# Force-sampling estimator of $g(r)$ and its optimal combination

## 1. Conventions and result

**System.** $N$ identical atoms of mass $m$ in a cubic periodic box of side $L$, volume $V=L^3$, at temperature $T$; $\beta=1/k_BT$. The model liquid stands for molten silicon at 1800 K. Its energy is a machine-learned potential $U(\mathbf r_1,\dots,\mathbf r_N)$, with many-body terms. The force on atom $k$ is the total force

$$\mathbf F_k=-\nabla_k U .$$

**Pairs.** $\mathbf r_{ij}=\mathbf r_j-\mathbf r_i$ is the minimum-image vector and $r_{ij}$ its length. All distances used lie below $R\le L/2$, so the image is unique. Sums over $i\neq j$ run over ordered pairs: each pair counts twice.

**Averages.** $\langle\cdot\rangle$ is the canonical average. $\overline{\,\cdot\,}$ is the average over the frames of one run, a random variable. $E$, $\mathrm{var}$ and $\mathrm{cov}$ refer to repetitions of that run.

**Pair distribution.** $g$ is the spherically averaged pair density divided by that of independent, uniformly placed atoms:

$$g(r)=\frac{V}{4\pi r^2N(N-1)}\Big\langle\sum_{i\ne j}\delta(r-r_{ij})\Big\rangle .$$

Equivalently, for any radial function $q$ that vanishes beyond $R$,

$$\Big\langle\sum_{i\neq j}q(r_{ij})\Big\rangle=\frac{4\pi N(N-1)}{V}\int_0^{R}q(\rho)\,g(\rho)\,\rho^2\,d\rho. \tag{1}$$

**Abbreviations.**

$$f_{ij}=\tfrac12(\mathbf F_j-\mathbf F_i)\cdot\frac{\mathbf r_{ij}}{r_{ij}},\qquad K=\frac{\beta V}{4\pi N(N-1)} .$$

Exchanging $i$ and $j$ reverses both factors of $f_{ij}$, so $f_{ij}=f_{ji}$. A positive $f_{ij}$ pushes the pair apart.

**Result.** Let $H$ be the unit step. With the anchors $g(R)=1$ and $g(\rho)\to0$ for $\rho\to0$, two estimators of $g(r)$, $0<r<R$, are

$$\hat g_\infty(r)=1-K\,\overline{\sum_{i\neq j}\frac{f_{ij}}{r_{ij}^2}H(r_{ij}-r)H(R-r_{ij})}, \tag{2}$$

$$\hat g_0(r)=K\,\overline{\sum_{i\neq j}\frac{f_{ij}}{r_{ij}^2}H(r-r_{ij})} . \tag{3}$$

The subscript $\infty$ names the outer anchor, which in the periodic box sits at $R$. Neither formula contains a bin width. The combination

$$\hat g_\lambda=\hat g_\infty+\lambda D,\qquad D=\hat g_0-\hat g_\infty, \tag{4}$$

has the least variance at

$$\boxed{\;\lambda^*(r)=-\frac{\mathrm{cov}(\hat g_\infty,D)}{\mathrm{var}(D)}\;} \tag{5}$$

## 2. Route A: integration by parts in configuration space

**Step 1: keep the direction.** Define, for a vector $\mathbf s$ with $|\mathbf s|<L/2$,

$$G(\mathbf s)=\frac{V}{N(N-1)}\Big\langle\sum_{i\ne j}\delta(\mathbf s-\mathbf r_{ij})\Big\rangle,\qquad g(\rho)=\frac1{4\pi}\int G(\rho\,\hat{\mathbf s})\,d\Omega .$$

The box may make $G$ depend on direction; $g$ is its average over directions.

**Step 2: move the gradient to the atoms.** Since $\mathbf r_{ij}$ grows with $\mathbf r_j$ and falls with $\mathbf r_i$,

$$\nabla_{\mathbf s}\,\delta(\mathbf s-\mathbf r_{ij})=\tfrac12(\nabla_i-\nabla_j)\,\delta(\mathbf s-\mathbf r_{ij}).$$

**Step 3: integrate by parts.** For a periodic function $A$ of the positions the boundary terms cancel between opposite faces. With $Z=\int e^{-\beta U}d^{3N}r$,

$$\langle\nabla_kA\rangle=-\frac1Z\int A\,\nabla_k e^{-\beta U}\,d^{3N}r=\beta\langle A\,\nabla_kU\rangle=-\beta\langle A\,\mathbf F_k\rangle .$$

The delta function is covered by applying this to smooth periodic functions and reading the result as an identity of distributions. Steps 2 and 3 give

$$\nabla G(\mathbf s)=\frac{\beta V}{N(N-1)}\Big\langle\sum_{i\neq j}\tfrac12(\mathbf F_j-\mathbf F_i)\,\delta(\mathbf s-\mathbf r_{ij})\Big\rangle .$$

**Step 4: take the radial part.** For a fixed vector $\mathbf v$,

$$\int \hat{\mathbf s}\cdot\mathbf v\;\delta(\rho\hat{\mathbf s}-\mathbf r_{ij})\,d\Omega=\frac{\mathbf r_{ij}\cdot\mathbf v}{r_{ij}}\,\frac{\delta(\rho-r_{ij})}{\rho^2}.$$

Averaging $\hat{\mathbf s}\cdot\nabla G$ over directions therefore gives

$$g'(\rho)=K\Big\langle\sum_{i\ne j}\frac{f_{ij}}{r_{ij}^2}\,\delta(\rho-r_{ij})\Big\rangle. \tag{6}$$

**Step 5: integrate from an anchor.** Integration of (6) from $r$ to $R$ turns the delta function into a window:

$$g(R)-g(r)=K\Big\langle\sum_{i\neq j}\frac{f_{ij}}{r_{ij}^2}H(r_{ij}-r)H(R-r_{ij})\Big\rangle .$$

Setting $g(R)=1$ and replacing the ensemble average by the run average gives (2). Integration from 0 to $r$, with $g\to0$ at the lower end, gives (3).

**Step 6: minimise over $\lambda$.** For a fixed number $\lambda$,

$$\mathrm{var}(\hat g_\lambda)=\mathrm{var}(\hat g_\infty)+2\lambda\,\mathrm{cov}(\hat g_\infty,D)+\lambda^2\,\mathrm{var}(D).$$

The derivative vanishes when $\mathrm{cov}(\hat g_\infty,D)+\lambda\,\mathrm{var}(D)=0$, which is (5). The second derivative is $2\,\mathrm{var}(D)>0$, so the point is the minimum. Its value is

$$\mathrm{var}(\hat g_{\lambda^*})=\mathrm{var}(\hat g_\infty)-\frac{\mathrm{cov}(\hat g_\infty,D)^2}{\mathrm{var}(D)} . \tag{7}$$

## 3. Route B: stationarity of a virial, and constrained weights

This route differentiates no distribution function. It follows a pair quantity in time and uses the velocities.

**Step 1: choose a window.** For $0<a<b\le R$ and small $\varepsilon>0$, let $h(\rho)$ be continuous and piecewise linear:

- $h=0$ for $\rho\le a$ and for $\rho\ge b$;
- $h$ rises from 0 to 1 on $[a,a+\varepsilon]$;
- $h=1$ on $[a+\varepsilon,b-\varepsilon]$;
- $h$ falls from 1 to 0 on $[b-\varepsilon,b]$.

Set $\mathbf w(\mathbf s)=h(s)\,\mathbf s/s^3$ with $s=|\mathbf s|$. This field is continuous and vanishes before the minimum image can switch.

**Step 2: build the virial.** Let the atoms move by Newton's equations $m\dot{\mathbf v}_k=\mathbf F_k$. With $\mathbf u_{ij}=\mathbf v_j-\mathbf v_i$, define

$$A=\frac m2\sum_{i\ne j}\mathbf u_{ij}\cdot\mathbf w(\mathbf r_{ij}).$$

Its time derivative, with Cartesian indices $\mu,\nu$ summed, is

$$\dot A=\sum_{i\neq j}\Big[\tfrac12(\mathbf F_j-\mathbf F_i)\cdot\mathbf w(\mathbf r_{ij})+\frac m2\,u_{ij,\mu}u_{ij,\nu}\,\partial_\mu w_\nu(\mathbf r_{ij})\Big].$$

**Step 3: use stationarity.** The canonical phase-space density depends on the conserved energy, and Hamiltonian flow preserves phase-space volume (Liouville's theorem). The mean of $A$ is therefore constant in time:

$$\langle\dot A\rangle=0 .$$

**Step 4: average over velocities.** The canonical velocities are Gaussian and independent of the positions. Each component has variance $k_BT/m$, so a difference of two atoms' velocities has

$$\langle u_{ij,\mu}u_{ij,\nu}\rangle=\frac{2k_BT}{m}\,\delta_{\mu\nu}.$$

Fixing the total momentum at zero leaves this unchanged. The single-atom variance then becomes $(k_BT/m)(1-1/N)$ and the cross-covariance $-k_BT/(mN)$. The difference has variance $(2k_BT/m)(1-1/N+1/N)=2k_BT/m$.

**Step 5: evaluate the divergence.** Away from the origin $\mathbf s/s^3$ has zero divergence, hence

$$\nabla\cdot\mathbf w=\frac{h'(s)}{s^2}.$$

Steps 3 to 5 combine to

$$\Big\langle\sum_{i\ne j}\frac{f_{ij}}{r_{ij}^2}h(r_{ij})\Big\rangle=-k_BT\Big\langle\sum_{i\neq j}\frac{h'(r_{ij})}{r_{ij}^2}\Big\rangle .$$

By (1), the right side is

$$-\frac{4\pi N(N-1)k_BT}{V}\int_a^b h'(\rho)\,g(\rho)\,d\rho .$$

**Step 6: sharpen the window.** On the rising edge $h'=1/\varepsilon$, on the falling edge $h'=-1/\varepsilon$. For continuous $g$ the integral tends to $g(a)-g(b)$ as $\varepsilon\to0$. Multiplication by $K$ gives

$$g(b)-g(a)=K\Big\langle\sum_{i\ne j}\frac{f_{ij}}{r_{ij}^2}H(r_{ij}-a)H(b-r_{ij})\Big\rangle. \tag{8}$$

- $a=r$, $b=R$ and $g(R)=1$: the expectation of (2).
- $b=r$, $a\to0$ and $g(a)\to0$: the expectation of (3).

**Step 7: find the weights.** Write the combination as $w_\infty\hat g_\infty+w_0\hat g_0$ with $w_\infty+w_0=1$. Let $C_{\infty\infty}$, $C_{00}$ and $C_{\infty0}$ be the variances and the covariance of the two estimators. Minimise

$$w_\infty^2C_{\infty\infty}+2w_\infty w_0C_{\infty0}+w_0^2C_{00}-2\mu(w_\infty+w_0-1)$$

with Lagrange multiplier $\mu$. The two stationarity conditions are

$$w_\infty C_{\infty\infty}+w_0C_{\infty0}=\mu=w_\infty C_{\infty0}+w_0C_{00}.$$

Put $w_0=\lambda$ and $w_\infty=1-\lambda$, and solve:

$$\lambda^*=\frac{C_{\infty\infty}-C_{\infty0}}{C_{\infty\infty}+C_{00}-2C_{\infty0}}. \tag{9}$$

The denominator is $\mathrm{var}(D)$, and the numerator is $-\mathrm{cov}(\hat g_\infty,D)$. This is (5). Along the constraint the weights move in the direction $(-1,1)$, where the quadratic form equals $\mathrm{var}(D)>0$; the stationary point is a minimum.

## 4. What each route assumes

**Both routes**

- Positions are sampled from $e^{-\beta U}$, and the forces are the gradients of that same $U$. A learned force field without a potential does not meet this premise.
- $U$ is periodic and continuously differentiable. It need not be a sum of pair terms.
- $g$ is continuous, and the averages in (2) and (3) converge absolutely, also at small separation.
- $g(R)=1$ for $\hat g_\infty$, and $g(\rho)\to0$ at $\rho\to0$ for $\hat g_0$.
- The estimators have finite variances, $\mathrm{var}(D)>0$, and $\lambda$ is fixed independently of the run it is applied to.

**Route A alone**

- Integration by parts over all positions, with periodic boundaries.
- No velocities, masses or equations of motion enter. Configurations from Monte Carlo sampling meet its premises.

**Route B alone**

- Canonical velocities, independent of positions, and equal masses in the form given.
- Invariance of the ensemble under Newton's equations. This flow is a device of the proof: (8) contains positions and forces, so the frames may come from any sampler with the canonical distribution of positions.

**If the outer anchor is off.** Without the premise $g(R)=1$, (8) gives $E[\hat g_\infty]=g(r)+1-g(R)$ and $E[\hat g_0]=g(r)$. Hence

$$E[D]=g(R)-1,\qquad E[\hat g_\lambda]=g(r)+(1-\lambda)\,[1-g(R)] .$$

Under all the premises $E[D]=0$. A mean of $D$ that differs from zero beyond its statistical error is evidence against at least one of them.

## 5. Consequences for the mixing

**$D$ is one number per run.** Write $X_<(r)$ for the right side of (3) and $X_>(r)$ for the part subtracted from 1 in (2). Then

$$D=X_<(r)+X_>(r)-1 .$$

The sum covers all pairs with $r_{ij}<R$, so $D$ does not depend on $r$. Since $\hat g_\infty=1-X_>$,

$$\lambda^*(r)=\frac{\mathrm{cov}(X_>(r),D)}{\mathrm{var}(D)} .$$

At $r=R$, $X_>=0$ and $\lambda^*=0$. At $r=0$, $X_<=0$, so $X_>=D+1$ and $\lambda^*=1$. Each end of the range selects the estimator anchored there.

**No loss against either estimator.** $\lambda=0$ and $\lambda=1$ are among the candidates, so the minimum variance exceeds neither $\mathrm{var}(\hat g_\infty)$ nor $\mathrm{var}(\hat g_0)$.

**Correlated frames.** The covariances in (5) are those of run averages. For $M$ uncorrelated frames each is the single-frame covariance divided by $M$, and the factor cancels in $\lambda^*$. For correlated frames, use averages over blocks long enough to be mutually uncorrelated; the same cancellation then holds for blocks.

**Choice of $\lambda$ from data.** Let $\hat\lambda$ come from an independent pilot run. Then

$$E[\hat g_\infty+\hat\lambda D]=E[\hat g_\infty]+E[\hat\lambda]\,E[D]=g(r),$$

because $E[D]=0$. Noise in $\hat\lambda$ causes no bias under the stated premises.

## 6. Check: three atoms joined by springs

Take three atoms in open space with

$$U=\frac k2\,(r_{12}^2+r_{13}^2+r_{23}^2),$$

and remove the overall translation. The forces give

$$\mathbf F_2-\mathbf F_1=-3k\,\mathbf r_{12},\qquad f_{12}=-\tfrac32k\,r_{12}.$$

In the relative coordinates $\mathbf r_{12},\mathbf r_{13}$, the Boltzmann factor is Gaussian. For each Cartesian component its inverse covariance matrix is

$$\beta k\begin{pmatrix}2&-1\\-1&2\end{pmatrix}.$$

Inversion gives $\sigma^2=2/(3\beta k)$ for a component of $\mathbf r_{12}$. The density of $\mathbf r_{12}$ is

$$P(\rho)=(2\pi\sigma^2)^{-3/2}e^{-\rho^2/2\sigma^2}.$$

Here $P$ takes the place of $g/V$, for one ordered pair, and the outer anchor is $P(\infty)=0$. The force formula yields

$$-\frac{\beta}{4\pi}\int_r^\infty4\pi\rho^2P(\rho)\,\frac{f_{12}(\rho)}{\rho^2}\,d\rho=\int_r^\infty\frac{\rho}{\sigma^2}P(\rho)\,d\rho=P(r).$$

The direct spring between atoms 1 and 2 alone would give $f=-k\rho$ and hence $\tfrac23P(r)$. The third atom supplies the missing third, so the total forces must be used.

## 7. Numbers for the model liquid

**Prefactor.** Take $N=$ 512 atoms at 1800 K and an assumed number density of 55 nm⁻³. The box side is $L=$ 2.10 nm, which allows $R$ up to 1.05 nm. The prefactor is

$$K=\text{0.0183}\ \text{Å}^3/\text{eV}.$$

One pair at 2.4 Å with an assumed $f_{ij}$ of 1 eV/Å contributes $2Kf_{ij}/r_{ij}^2=$ 0.00634 in a single frame. The factor 2 counts both orders. This amount is subtracted from $\hat g_\infty(r)$ at every $r$ below the pair distance and added to $\hat g_0(r)$ at every $r$ above it.

**Pilot run.** Six uncorrelated blocks give these made-up readings at one fixed $r$:

| Block | $\hat g_\infty$ | $\hat g_0$ |
|---|---|---|
| 1 | 2.31 | 2.40 |
| 2 | 2.46 | 2.35 |
| 3 | 2.38 | 2.43 |
| 4 | 2.25 | 2.37 |
| 5 | 2.43 | 2.33 |
| 6 | 2.33 | 2.41 |

The sample covariances, with divisor 5, are

- $C_{\infty\infty}=$ 0.00616
- $C_{00}=$ 0.00146
- $C_{\infty0}=$ −0.00126

Equation (9) gives $\hat\lambda=$ 0.732.

**Production run.** An independent run of 60 uncorrelated blocks of the same length has the made-up means $\hat g_\infty=$ 2.352 and $\hat g_0=$ 2.381. The combined value is

$$\hat g_{\hat\lambda}=\hat g_\infty+\hat\lambda(\hat g_0-\hat g_\infty)=\text{2.373} .$$

With the pilot covariances put in for the true ones, the standard errors of the production means are

| Estimator | Standard error |
|---|---|
| $\hat g_\infty$ | 0.0101 |
| $\hat g_0$ | 0.00493 |
| $\hat g_{\hat\lambda}$ | 0.00348 |

The combination has the smallest of the three. At equal standard error it needs a fraction 0.500 of the blocks that $\hat g_0$ needs, because the variance of a mean of uncorrelated blocks is inversely proportional to their number.

Step 6 of Route A, the minimisation over $\lambda$, is plotted here as the standard error of $\hat g_\lambda$, with the pilot covariances and the number of production blocks, 60, held fixed. The error falls from that of $\hat g_\infty$ at $\lambda=0$ to its minimum at $\hat\lambda=$ 0.732, then rises to that of $\hat g_0$ at $\lambda=1$. Every $\lambda$ between 0.464 and 1 gives a smaller error than $\hat g_0$ alone, so the gain does not depend on hitting the minimum exactly.

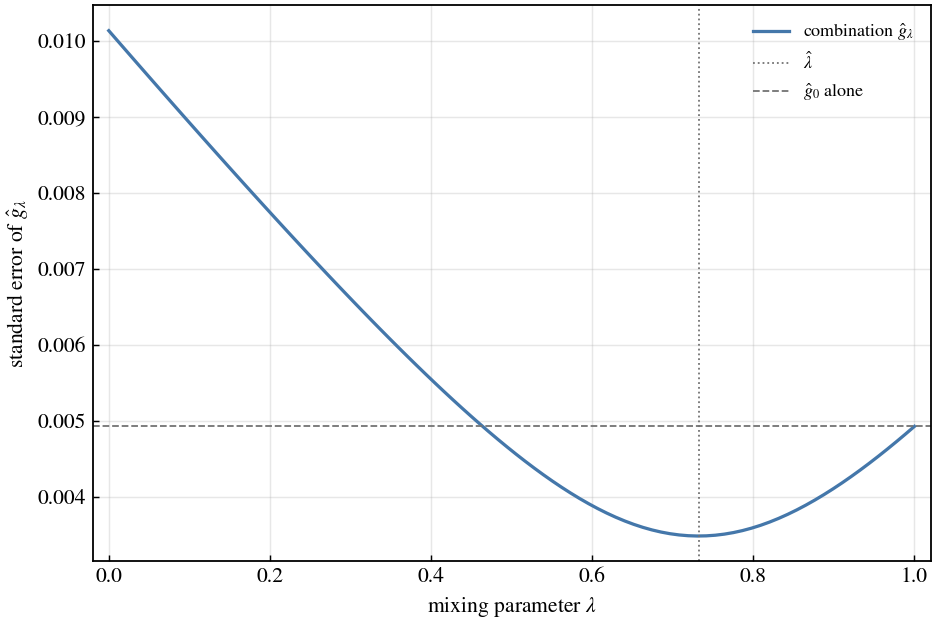

